# Front locking by harmonic averaging of diffusivity

Conventions for all the comments: transport is one-dimensional, the flux is $J=-D\,\partial C/\partial x$, and it counts as positive from left to right. Cells have equal width $h$, with nodes at their centres. The left cell holds $C_L=C>0$ and the right cell $C_R=\varepsilon C$ with $0<\varepsilon<1$. The diffusivity is $D=KC^m$ with $K>0$ and $m>0$, and $D_0=KC^m$ denotes its value in the filled cell. A face diffusivity $D_f$ is defined by $J=D_f(C_L-C_R)/h$.

## 1. On the series rule: which profile does it assume?

**Problem.** Let the diffusivity be constant in each half of the path between the nodes, $D_L$ up to the face and $D_R$ beyond it. Find the steady face diffusivity and the concentration $C_f$ at the face.

**Solution.** A steady flux is the same in both halves:

$$J=\frac{2D_L(C_L-C_f)}{h}=\frac{2D_R(C_f-C_R)}{h}.$$

The second equality gives

$$C_f=\frac{D_LC_L+D_RC_R}{D_L+D_R}.$$

Put back into the flux, this yields the harmonic mean

$$D_H=\frac{2D_LD_R}{D_L+D_R}=D_0\,\frac{2\varepsilon^m}{1+\varepsilon^m}.$$

The share of the concentration drop that falls in the filled half is

$$\frac{C_L-C_f}{C_L-C_R}=\frac{D_R}{D_L+D_R}=\frac{\varepsilon^m}{1+\varepsilon^m},$$

which vanishes as $\varepsilon\to0$. The face then sits near the concentration $C$, yet the half behind it is still given the diffusivity that belongs to $\varepsilon C$. This is the inconsistency behind the locking: the rule treats $D$ as a property of the place, while the law $D=KC^m$ ties it to the local concentration.

## 2. On the Kirchhoff mean: in what sense is it exact?

**Problem.** Let $D$ follow the local concentration everywhere between the nodes. Find the face diffusivity for a steady flux.

**Solution.** Integrate $J=-D(C)\,\partial C/\partial x$ over the distance $h$. Since $J$ is constant along the path,

$$Jh=\int_{C_R}^{C_L}D(C')\,dC'.$$

Dividing by the concentration difference gives

$$D_K=\frac{1}{C_L-C_R}\int_{C_R}^{C_L}KC'^m\,dC'=D_0\,\frac{1-\varepsilon^{m+1}}{(m+1)(1-\varepsilon)}.$$

The mean is exact under two premises: the flux between the nodes is steady, and the node values are the end values of the path. As $\varepsilon\to0$ it tends to $D_0/(m+1)$, which is positive. An empty neighbour thus receives a finite flux.

## 3. On the limit: what tends to what?

**Problem.** Form $\rho=D_H/D_K$ and find its leading behaviour for small $\varepsilon$ at fixed $m>0$. Check the case $m=0$ separately.

**Solution.** The quotient of the two means is

$$\rho=\frac{2(m+1)\,\varepsilon^m(1-\varepsilon)}{(1+\varepsilon^m)(1-\varepsilon^{m+1})}.$$

The ratio itself tends to zero. The statement with content concerns the scaled ratio:

$$\lim_{\varepsilon\to0}\frac{\rho}{\varepsilon^m}=2(m+1),\qquad\text{or}\qquad \rho\sim2(m+1)\,\varepsilon^m.$$

The factor $m+1$ comes from the Kirchhoff integral, and the factor 2 from the half path that carries nearly the whole drop.

For $m=0$ the full formula gives $\rho=1$, as it must for a constant diffusivity, whereas the leading form would give 2. The cause is the term $1+\varepsilon^m$: it tends to 1 for every fixed $m>0$ but equals 2 at $m=0$. The two limits do not commute.

## 4. On grid refinement: why can a smooth test miss the fault?

**Problem.** Write $\rho$ in terms of $s=\ln(C_L/C_R)$. Compare a smooth positive profile with a jump.

**Solution.** With $\varepsilon=e^{-s}$, pull half of each exponent out of the brackets in $\rho$. The prefactors cancel and leave

$$\rho=\frac{(m+1)\sinh(s/2)}{\sinh\!\big((m+1)s/2\big)\cosh(ms/2)}.$$

For small $s$, use $\sinh z=z(1+z^2/6+\dots)$ and $\cosh z=1+z^2/2+\dots$:

$$\rho=1+\frac{1-(m+1)^2}{24}s^2-\frac{m^2}{8}s^2+O(s^4)=1-\frac{m(2m+1)}{12}\,s^2+O(s^4).$$

On a fixed, positive and continuously differentiable profile, $s$ is of order $h$. The two means then differ by a relative amount of order $h^2$, and refinement brings them together.

At a jump between neighbouring cells, $s=\ln(1/\varepsilon)$ whatever the cell width. Since $h$ does not occur in $\rho$, a finer grid that carries the same jump has the same ratio. Agreement on smooth profiles therefore proves nothing about the front.

## 5. On a small background: how long is the delay?

**Problem.** Hold the left cell at $C$ and close the far face of the right cell. Find the time in which the right cell rises from $\varepsilon C$ to $C/2$, with $\varepsilon<1/2$, for both means. Evaluate the harmonic case for $m=2$.

**Solution.** Let $u=C_R/C$ now vary in time, and let $\theta=D_0t/h^2$. The balance $h\,dC_R/dt=J$ becomes

$$\left(\frac{du}{d\theta}\right)_H=\frac{2u^m(1-u)}{1+u^m},\qquad \left(\frac{du}{d\theta}\right)_K=\frac{1-u^{m+1}}{m+1}.$$

Here each face diffusivity is updated with the current $u$. Separation of variables gives the scaled times

$$\Theta_H=\int_\varepsilon^{1/2}\frac{1+u^m}{2u^m(1-u)}\,du,\qquad \Theta_K=\int_\varepsilon^{1/2}\frac{m+1}{1-u^{m+1}}\,du.$$

For $m=2$ the first integrand splits into

$$\frac12\left[\frac1{u^2}+\frac1u+\frac2{1-u}\right],$$

so that

$$\Theta_H=\frac12\left[\frac1\varepsilon-2+\ln\frac2\varepsilon+2\ln(1-\varepsilon)\right].$$

Hence $\varepsilon\,\Theta_H\to1/2$, while $\Theta_K$ stays bounded. The delay grows as $1/\varepsilon$, although the initial flux ratio falls as $\varepsilon^2$. The difference arises because each gain in $u$ raises the harmonic face diffusivity. For any $\varepsilon>0$ the front is delayed, and the delay is finite.

The harmonic time $\Theta_H$ climbs steadily as the background gets smaller, while the Kirchhoff time $\Theta_K$ levels off. Both are plotted against $\varepsilon$ for $m=$ 2, together with the time that half filling would take if the harmonic flux kept its initial value. This last curve rises more steeply than $\Theta_H$, and the growing gap between them shows how much the opening of the harmonic face shortens the delay.

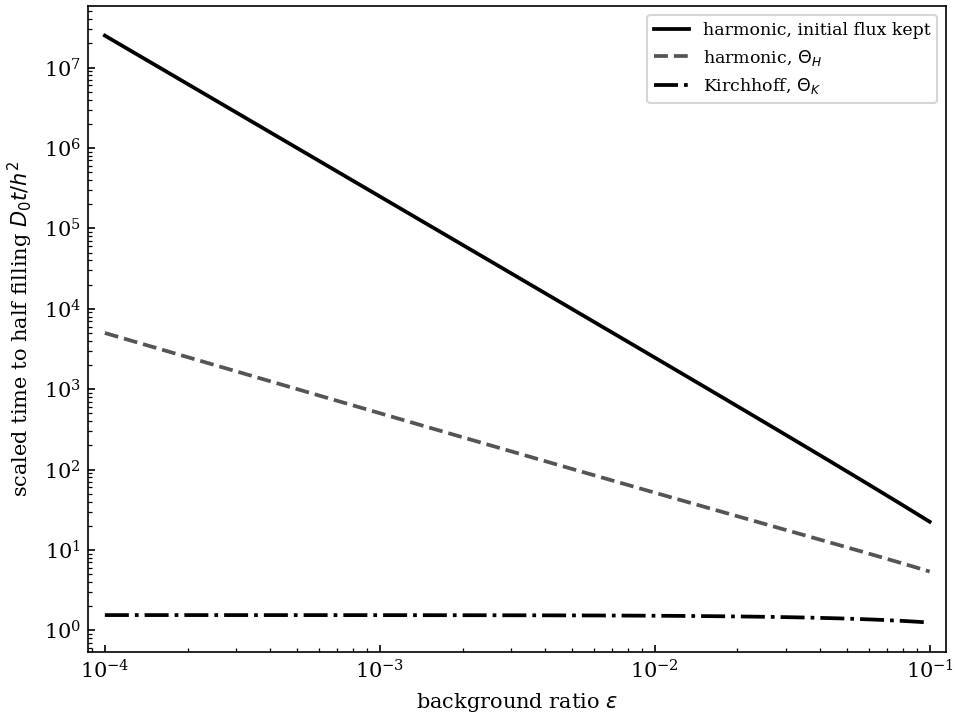

## 6. On the empty cell: when is the block complete?

**Problem.** Set the right cell to zero at the start. Decide whether it stays empty under the harmonic mean in forward Euler, in continuous time and in backward Euler. In the last two cases use the two-cell model of comment 5.

**Solution.** A face between a filled and an empty cell has $D_H=0$, so its flux is zero. A face between two empty cells has no concentration difference; with $D_H$ set to zero there, its flux is zero too.

*Forward Euler.* The fluxes are taken from the old values. An empty cell receives nothing in any step, so it stays empty for every $m>0$ and every step length. The block is complete.

*Continuous time.* The constant $u=0$ solves the equation. Whether another solution can leave zero depends on the integral for $\Theta_H$ at its lower end.

- For $m\ge1$ the integrand is at least $1/(2u^m)$, and the integral diverges as $\varepsilon\to0$. No solution leaves zero in finite time, and the block is complete.
- For $0<m<1$ the integrand is at most $2u^{-m}$ on $0<u\le1/2$, and the integral converges. A second solution leaves zero at once, so the equation alone does not decide.

*Backward Euler, $m=2$.* With the scaled step $\Delta=D_0\,\Delta t/h^2$, the new value obeys

$$u=\Delta\,\frac{2u^2(1-u)}{1+u^2}.$$

One root is $u=0$. Any other root satisfies

$$(1+2\Delta)u^2-2\Delta u+1=0,$$

which has real solutions if $\Delta^2-2\Delta-1\ge0$, that is, if $\Delta\ge1+\sqrt2$. Their sum $2\Delta/(1+2\Delta)$ is below 1 and their product is positive, so both lie between 0 and 1. A long step therefore admits filled states beside the empty one.

Newton's method started from the old value $u=0$ finds a zero residual with slope 1. Its correction is zero, and it keeps the empty state. The block then rests on the choice of root.

## 7. On a zinc front: what do the numbers say?

**Problem.** Take a model zinc front in GaAs with $m=$ 2 and $\varepsilon=$ 0.0001. The filled cell has an assumed diffusivity $D_0$ of 10⁻¹² cm²/s, and the assumed cell width is 10 nm. Find both face diffusivities, their ratio and the half-filling times of the two-cell model. Then empty the background cell.

**Solution.** Comments 1 and 2 give the face values at the start:

| Quantity | Harmonic | Kirchhoff |
|---|---|---|
| Face diffusivity (cm²/s) | 2.00 × 10⁻²⁰ | 3.33 × 10⁻¹³ |
| Time to half filling (s) | 5004 | 1.55 |

The ratio of the face diffusivities is

$\rho=$ 5.9994 × 10⁻⁸, against the leading form $2(m+1)\varepsilon^m=$ 6.0000 × 10⁻⁸.

By the formula of comment 3, the quotient of these two numbers is $(1-\varepsilon)/[(1+\varepsilon^2)(1-\varepsilon^3)]$. The ratio does not depend on the assumed $D_0$ and $h$; the times scale with $h^2/D_0$.

The harmonic face lengthens the half-filling time by a factor of 3230. This is smaller than $1/\rho=$ 1.67 × 10⁷, since the harmonic face opens as the cell fills. If the harmonic flux kept its initial value, half filling would take 2.50 × 10⁷ s instead of 5004 s.

Now let the background cell be empty. The harmonic flux is zero, whereas the Kirchhoff face diffusivity is $D_0/3=$ 3.33 × 10⁻¹³ cm²/s. Since $m=2$ exceeds 1, the cell stays empty in continuous time, and it does so in forward Euler as well. In backward Euler, nonzero roots appear for steps of at least 2.41 s, and Newton's method started from the empty state does not reach them.

The cure follows from comment 2. Replace the face flux by the difference of the Kirchhoff potential,

$$J=\frac{K}{(m+1)\,h}\left(C_L^{m+1}-C_R^{m+1}\right).$$

This flux is positive for $C_L>C_R=0$, so the empty cell begins to fill at once.